## Worked problem: the γ loop of a dilute Fe–V model alloy

### Statement

A model alloy of the Fe–V kind has two phases, a body-centred cubic (bcc) and a face-centred cubic (fcc) solid solution, and its solute is assumed to be more stable in bcc iron than in fcc iron. Calculate the loop that encloses the fcc field of its temperature–composition diagram at constant pressure.

**Conventions.** The bcc solid solution is called α at every temperature, so the bcc phase above the loop is also α. The fcc solid solution is γ. The composition $x$ is the mole fraction of the solute X = V, and all energies are per mole of atoms. Each difference is taken as γ minus α:

$$\Delta G_{\rm Fe}=G_{\rm Fe}^{\gamma}-G_{\rm Fe}^{\alpha},\qquad \Delta G_{\rm X}=G_{\rm X}^{\gamma}-G_{\rm X}^{\alpha}.$$

Here $G_{\rm Fe}^{\phi}$ belongs to the pure solvent in phase $\phi$, and $G_{\rm X}^{\phi}$ is the Henrian reference energy of the solute in that phase.

**Data.** The following values are assumed parameters of the model, and the results below are results of this model.

| Quantity | Assumed value |
|---|---|
| lower α/γ equilibrium temperature of the solvent, $T_1$ | 1185 K |
| upper α/γ equilibrium temperature of the solvent, $T_2$ | 1667 K |
| enthalpy difference of the solvent at $T_1$, $\Delta H_1=H_{\rm Fe}^{\gamma}-H_{\rm Fe}^{\alpha}$ | 900 J/mol |
| heat-capacity difference of the solvent, $\Delta C_p=-c$ | constant, to be found |
| solute transfer energy, $\Delta G_{\rm X}$ | 4000 J/mol, independent of $T$ |

**Tasks.**

1. Derive the compositions $x_\alpha$ and $x_\gamma$ of the coexisting phases for dilute solutions.
2. Find $\Delta G_{\rm Fe}(T)$ and tabulate the two boundaries.
3. Find the initial slopes of the boundaries at $T_1$.
4. Locate the nose of each boundary, that is, its point of largest $x$.
5. Describe the equilibrium phases on heating for alloys with $x_0=$ 0.01, 0.02 and 0.03. For the second alloy, find the fraction of γ at 1400 K.
6. Find how the boundaries change when $\Delta G_{\rm X}$ is doubled.
7. Compare the dilute result at 1400 K with the solution in which the logarithms are not expanded.

### Solution

#### 1. Coexisting compositions

Let each phase mix ideally relative to its own reference energies:

$$G^{\phi}(x)=(1-x)G_{\rm Fe}^{\phi}+xG_{\rm X}^{\phi}+RT\left[(1-x)\ln(1-x)+x\ln x\right].$$

The chemical potentials follow from the intercepts of the tangent at $x$:

$$\mu_{\rm Fe}^{\phi}=G^{\phi}-x\frac{\partial G^{\phi}}{\partial x}=G_{\rm Fe}^{\phi}+RT\ln(1-x),$$

$$\mu_{\rm X}^{\phi}=G^{\phi}+(1-x)\frac{\partial G^{\phi}}{\partial x}=G_{\rm X}^{\phi}+RT\ln x.$$

Two phases coexist when each component has equal chemical potentials in both. For iron and for the solute this gives

$$\ln\frac{1-x_\alpha}{1-x_\gamma}=\frac{\Delta G_{\rm Fe}}{RT},\qquad \frac{x_\gamma}{x_\alpha}=K=\exp\left(-\frac{\Delta G_{\rm X}}{RT}\right).$$

For $x_\alpha,x_\gamma\ll1$, the expansion $\ln(1-x)\simeq-x$ turns the first condition into

$$x_\gamma-x_\alpha=\frac{\Delta G_{\rm Fe}}{RT}.$$

Define the dimensionless driving force $u=-\Delta G_{\rm Fe}/(RT)$, which is positive where pure γ is more stable than pure α. Substitution of $x_\gamma=Kx_\alpha$ gives the two boundaries:

$$\boxed{x_\alpha=\frac{\Delta G_{\rm Fe}}{RT(K-1)}=\frac{u}{1-K},\qquad x_\gamma=Kx_\alpha=\frac{uK}{1-K}}$$

Since $\Delta G_{\rm X}>0$ in this model, $K<1$. Positive compositions then require $u>0$. Both boundaries reach $x=0$ where $u=0$, which happens at $T_1$ and $T_2$.

The phases on each side of the boundaries follow from the Gibbs energies. Each curve $G^\phi(x)$ is convex, because its second derivative is $RT/[x(1-x)]>0$. Where $u>0$, the common tangent touches γ at the smaller composition $x_\gamma$ and α at the larger composition $x_\alpha$. Hence γ is stable for $x<x_\gamma$, both phases coexist for $x_\gamma<x<x_\alpha$, and α is stable for $x>x_\alpha$.

At equal composition the mixing terms cancel:

$$G^\gamma(x)-G^\alpha(x)=(1-x)\Delta G_{\rm Fe}+x\Delta G_{\rm X}.$$

Where $\Delta G_{\rm Fe}>0$, this difference is positive at every $x$, and α is the stable phase. The γ field is therefore closed at both ends if $\Delta G_{\rm Fe}$ is negative between $T_1$ and $T_2$ and positive outside this interval. The next step proves this for the model.

The boxed equations also give the width of the two-phase field:

$$x_\alpha-x_\gamma=u.$$

At a given temperature the width depends on the solvent alone. The solute determines where the field lies through $K$.

#### 2. Driving force and table of the loop

With $\Delta C_p=-c$, the enthalpy difference of the solvent is

$$\Delta H_{\rm Fe}(T)=\Delta H_1-c(T-T_1)=c(T_*-T),\qquad T_*=T_1+\frac{\Delta H_1}{c}.$$

The Gibbs–Helmholtz equation at constant pressure, $\mathrm d(\Delta G_{\rm Fe}/T)/\mathrm dT=-\Delta H_{\rm Fe}/T^2$, gives

$$\frac{\mathrm du}{\mathrm dT}=\frac{\Delta H_{\rm Fe}}{RT^2}=\frac{c}{R}\,\frac{T_*-T}{T^2}.$$

Integration from $T_1$, where $u=0$, yields

$$u(T)=\frac cR\left[\frac{T_*}{T_1}-\frac{T_*}{T}-\ln\frac{T}{T_1}\right].$$

The second condition, $u(T_2)=0$, fixes $T_*$:

$$T_*=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

With the temperatures in kelvin, $T_*=$ 1398.7 K. The heat-capacity parameter is then

$$c=\frac{\Delta H_1}{T_*-T_1},$$

which gives $c=$ 900 J/mol divided by 214 K, or 4.21 J/(mol K). Thus $\Delta C_p=$ −4.21 J/(mol K).

Because $c>0$, $u$ rises up to $T_*$ and falls above it. With zeros at $T_1$ and $T_2$, it is positive between them and negative outside. This proves that the γ field is a closed loop. The maximum of $u=|\Delta G_{\rm Fe}|/(RT)$ inside the loop lies at $T_*$, where $\Delta H_{\rm Fe}=0$. Its value, 0.00736, is the largest width of the two-phase field.

The solute parameter is conveniently written as a temperature:

$$\theta=\frac{\Delta G_{\rm X}}{R},\qquad K=e^{-\theta/T}.$$

Here $\theta=$ 481 K. At 1400 K the formulas give $u=$ 0.00736 and $K=$ 0.709. Hence $x_\alpha=$ 0.0253 and $x_\gamma=$ 0.0180. The same steps give the other rows of the table.

| $T$ (K) | $-\Delta G_{\rm Fe}$ (J/mol) | $1000\,u$ | $K$ | $100\,x_\gamma$ | $100\,x_\alpha$ |
|---:|---:|---:|---:|---:|---:|
| 1200 | 11.0 | 1.10 | 0.670 | 0.223 | 0.334 |
| 1300 | 64.6 | 5.97 | 0.691 | 1.33 | 1.93 |
| 1400 | 85.7 | 7.36 | 0.709 | 1.80 | 2.53 |
| 1500 | 76.7 | 6.15 | 0.726 | 1.63 | 2.24 |
| 1600 | 39.7 | 2.98 | 0.740 | 0.850 | 1.15 |

#### 3. Initial slopes at the lower corner

Differentiate $x_\alpha=u/(1-K)$ and $x_\gamma=uK/(1-K)$, using $\mathrm dK/\mathrm dT=K\theta/T^2$. The results are

$$\frac{\mathrm dx_\alpha}{\mathrm dT}=\frac{\theta x_\gamma-(c/R)(T-T_*)}{T^2(1-K)},$$

$$\frac{\mathrm dx_\gamma}{\mathrm dT}=K\,\frac{\theta x_\alpha-(c/R)(T-T_*)}{T^2(1-K)}.$$

At $T_1$ both compositions vanish, and $c(T_*-T_1)=\Delta H_1$. With $K_1=K(T_1)$, the slopes reduce to

$$\left.\frac{\mathrm dx_\alpha}{\mathrm dT}\right|_{T_1}=\frac{\Delta H_1}{RT_1^2(1-K_1)},\qquad
\left.\frac{\mathrm dx_\gamma}{\mathrm dT}\right|_{T_1}=\frac{K_1\Delta H_1}{RT_1^2(1-K_1)}.$$

For $K_1=$ 0.666, they are 2.31 × 10⁻⁴ K⁻¹ and 1.54 × 10⁻⁴ K⁻¹. Along the initial tangents, one hundredth in mole fraction therefore raises the α boundary by 43.3 K and the γ boundary by 65.0 K.

#### 4. Noses of the two boundaries

Setting each derivative to zero gives a condition that contains the composition of the other phase:

$$\text{α boundary:}\quad \frac cR(T-T_*)=\theta x_\gamma(T),$$

$$\text{γ boundary:}\quad \frac cR(T-T_*)=\theta x_\alpha(T).$$

The right-hand sides are positive inside the loop, so both noses lie above $T_*$. They would lie at $T_*$ if $K$ were independent of temperature, because each boundary would then be proportional to $u$.

Each condition has one solution. To show this, let $N_\alpha=\theta x_\gamma-(c/R)(T-T_*)$. It is positive at $T_*$ and negative at $T_2$. At a zero of $N_\alpha$, $\mathrm dx_\alpha/\mathrm dT=0$, so $\mathrm dx_\gamma/\mathrm dT=\theta x_\gamma/T^2$ and

$$\frac{\mathrm dN_\alpha}{\mathrm dT}=-\frac cR\left[1-\frac{\theta(T-T_*)}{T^2}\right]<0.$$

The inequality holds because $\theta<T_1<T$ and $T-T_*<T$. Every crossing is thus downward, which permits one crossing.

For the γ boundary, let $N_\gamma=\theta x_\alpha-(c/R)(T-T_*)$. At its zero, $\mathrm dx_\gamma/\mathrm dT=0$ and $\mathrm dx_\alpha/\mathrm dT=-\theta x_\alpha/T^2$. Hence $\mathrm dN_\gamma/\mathrm dT=-\theta^2x_\alpha/T^2-c/R<0$, and this crossing is also unique.

Numerical solution gives:

| Boundary | Nose temperature (K) | Height above $T_*$ (K) | Largest mole fraction |
|---|---:|---:|---:|
| α | 1415.9 | 17.2 | 0.0254 |
| γ | 1422.8 | 24.1 | 0.0181 |

The γ nose is the higher one: at the α nose, $N_\gamma=\theta(x_\alpha-x_\gamma)>0$, so the γ boundary is still moving to larger $x$.

#### 5. Heating three alloys

Each boundary rises to one maximum and then falls. A composition below that maximum therefore meets the boundary at two temperatures. The descriptions below refer to equilibrium at each temperature.

**Alloy with $x_0=$ 0.01.** This composition is below both maxima. Solving $x_\alpha(T)=x_0$ and $x_\gamma(T)=x_0$ gives the sequence

- α up to 1234 K;
- α + γ from 1234 K to 1263 K;
- γ from 1263 K to 1585 K;
- α + γ from 1585 K to 1610 K;
- α above 1610 K.

**Alloy with $x_0=$ 0.02.** This composition lies between the largest $x_\gamma$ and the largest $x_\alpha$. Some γ is present between 1307 K and 1530 K, but the alloy does not become fully γ at any temperature.

Let $f_\gamma$ be the mole fraction of all atoms that belong to γ. Conservation of solute requires

$$x_0=f_\gamma x_\gamma+(1-f_\gamma)x_\alpha,\qquad f_\gamma=\frac{x_\alpha-x_0}{x_\alpha-x_\gamma}.$$

At 1400 K the compositions found above give $f_\gamma=$ 0.722.

**Alloy with $x_0=$ 0.03.** This composition exceeds the largest $x_\alpha$. The alloy remains α at every temperature within the model.

The temperature $T$ is varied across the loop in the plot of the dilute boundaries $x_\alpha$ and $x_\gamma$, with $T_1=$ 1185 K, $T_2=$ 1667 K, $\Delta H_1=$ 900 J/mol and $\Delta G_{\rm X}=$ 4000 J/mol held fixed. Horizontal lines mark the compositions of the three alloys. The first line crosses both boundaries twice, the second crosses only the α boundary, and the third passes above both.

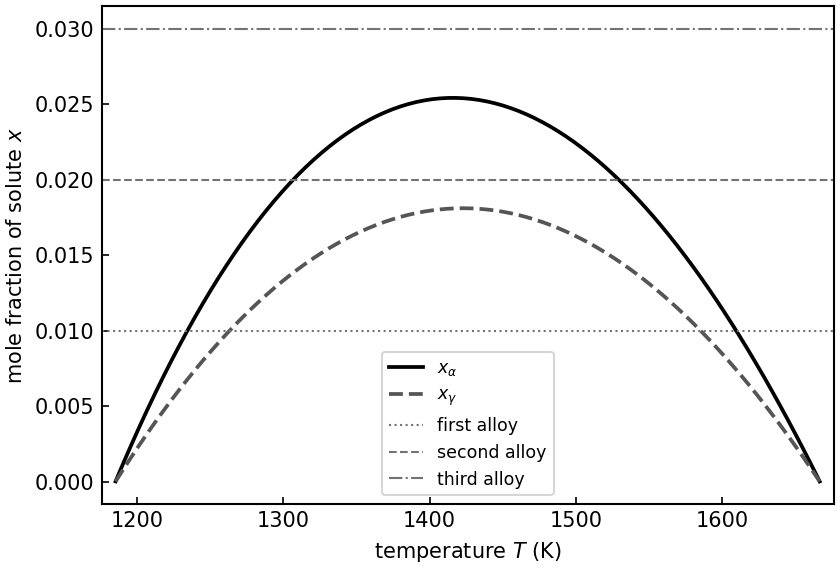

#### 6. Doubling the solute transfer energy

Doubling $\Delta G_{\rm X}$ replaces $K$ by $K^2$ at a fixed temperature and leaves $u$ unchanged. The boundaries change by the factors

$$\frac{x_\alpha'}{x_\alpha}=\frac{1-K}{1-K^2}=\frac1{1+K},\qquad
\frac{x_\gamma'}{x_\gamma}=\frac{K(1-K)}{1-K^2}=\frac K{1+K}.$$

At 1400 K these factors are 0.585 for α and 0.415 for γ. Since $K<1$, the γ boundary contracts to less than half its former composition, while the α boundary keeps more than half. The difference $x_\alpha'-x_\gamma'$ is still $u$.

#### 7. Solution with unexpanded logarithms

The equilibrium conditions of step 1 can also be solved without expanding the logarithms. Write the iron condition as $1-x_\alpha=(1-x_\gamma)e^{-u}$ and insert $x_\gamma=Kx_\alpha$. Denoting this solution by a hat,

$$\hat x_\alpha=\frac{1-e^{-u}}{1-Ke^{-u}},\qquad \hat x_\gamma=K\hat x_\alpha.$$

For $u>0$, $1-e^{-u}<u$ and $1-Ke^{-u}>1-K$. Both unexpanded compositions are therefore smaller than their dilute values. Expansion to the next order in $u$ gives

$$\hat x_\alpha=\frac{u}{1-K}\left[1-\frac{u(1+K)}{2(1-K)}+O(u^2)\right]
=x_\alpha\left[1-\frac{x_\alpha+x_\gamma}{2}+O(u^2)\right].$$

The leading relative correction is thus the mean of the two dilute compositions. At 1400 K the results compare as follows.

| Quantity | Dilute formula | Unexpanded logarithms |
|---|---:|---:|
| $x_\alpha$ | 0.0253 | 0.0248 |
| $x_\gamma$ | 0.0180 | 0.0176 |
| $f_\gamma$ for $x_0=$ 0.02 | 0.722 | 0.664 |

The composition $x_\alpha$ decreases by 2.1 percent, whereas $f_\gamma$ decreases by 8.1 percent. The phase fraction is more sensitive here because its numerator is the small difference $x_\alpha-x_0$.

The classification of the three alloys is unchanged. At 1400 K the first alloy still lies below $\hat x_\gamma$, and the second still lies below $\hat x_\alpha$. The second also remains above the γ boundary at every temperature, and the third above the α boundary, because the unexpanded boundaries lie inside the dilute ones.

### Result

For dilute, ideally mixing phases with $K<1$, the loop is given by $x_\alpha=u/(1-K)$ and $x_\gamma=uK/(1-K)$. In the model alloy it closes at 1185 K and 1667 K. Its γ field extends to $x=$ 0.0181 at 1423 K, and the surrounding two-phase field extends to $x=$ 0.0254 at 1416 K.